# Two turns, two orders

Turn a rigid body by an angle $\theta$ about $x$, then by the same $\theta$ about $y$, with both axes fixed in space. The result is always a single turn, by an angle $\Theta$ about some new axis. If turns added like arrows, that axis would lie in the $xy$ plane, midway between $+x$ and $+y$. The figure compares this vector sum with the exact composition. "Axis tilt" is the angle by which the true axis leaves the $xy$ plane, in the vertical plane through the midway direction.

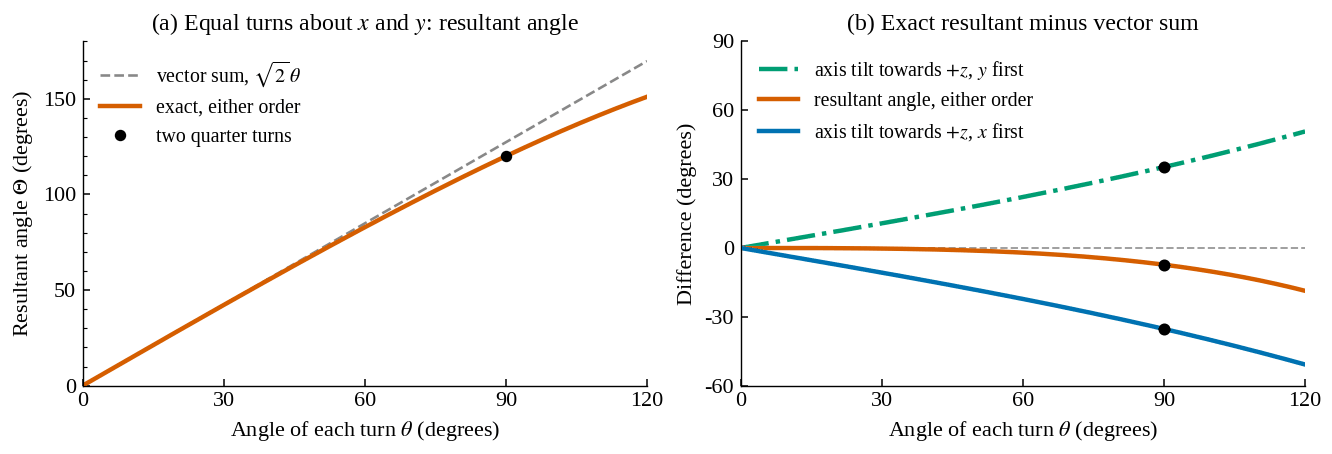

## Exercise

1. Use panel (a). You make two quarter turns, $x$ first, and keep repeating this pair. After how many pairs is the body first back in its starting orientation?
2. Use panel (b). What is the angle between the resultant axes of the two orders for quarter turns?
3. Describe the resultant by an arrow of length $\Theta$ along its axis. Its vertical part has the size $\Theta\sin(\text{tilt})$. Find this for $\theta=60^\circ$ and $\theta=30^\circ$, using both panels. By what factors do the tilt and the vertical part shrink when $\theta$ is halved? What does this say about adding small turns as vectors?

## Solution

**1.** Every pair is the same single turn about the same axis, so the angles of successive pairs simply add. The black dot in panel (a) gives the angle of one pair, and it divides $360^\circ$ three times. Three pairs, six quarter turns in all, restore the body.

**2.** The order leaves $\Theta$ unchanged, but it decides the side to which the axis tilts. At $\theta=90^\circ$ the teal and blue curves lie equally far above and below zero, at about $35^\circ$. Both axes lie in the same vertical plane, so the angle between them is the full gap between the curves, about $70^\circ$.

**3.** Reading the orange curve in panel (a) and the size of the tilt in panel (b):

| $\theta$ | $\Theta$ | tilt | $\Theta\sin(\text{tilt})$ |
|---|---|---|---|
| $60^\circ$ | $83^\circ$ | $22^\circ$ | $31^\circ$ |
| $30^\circ$ | $42^\circ$ | $11^\circ$ | $8^\circ$ |

The tilt is halved, but the vertical part falls to about a quarter: it goes as $\theta^2$. This is what an effect of order requires. If either turn were absent there would be no order to speak of, so the leading term contains the product of the two angles.

The arrow itself shrinks only in proportion to $\theta$. Its vertical part therefore becomes negligible beside its length, and small turns do add as vectors. The approach is uneven, though. Near the origin of panel (b) the orange curve hugs zero while the other two leave it at a slope: the vector sum gets the angle right well before it gets the axis right.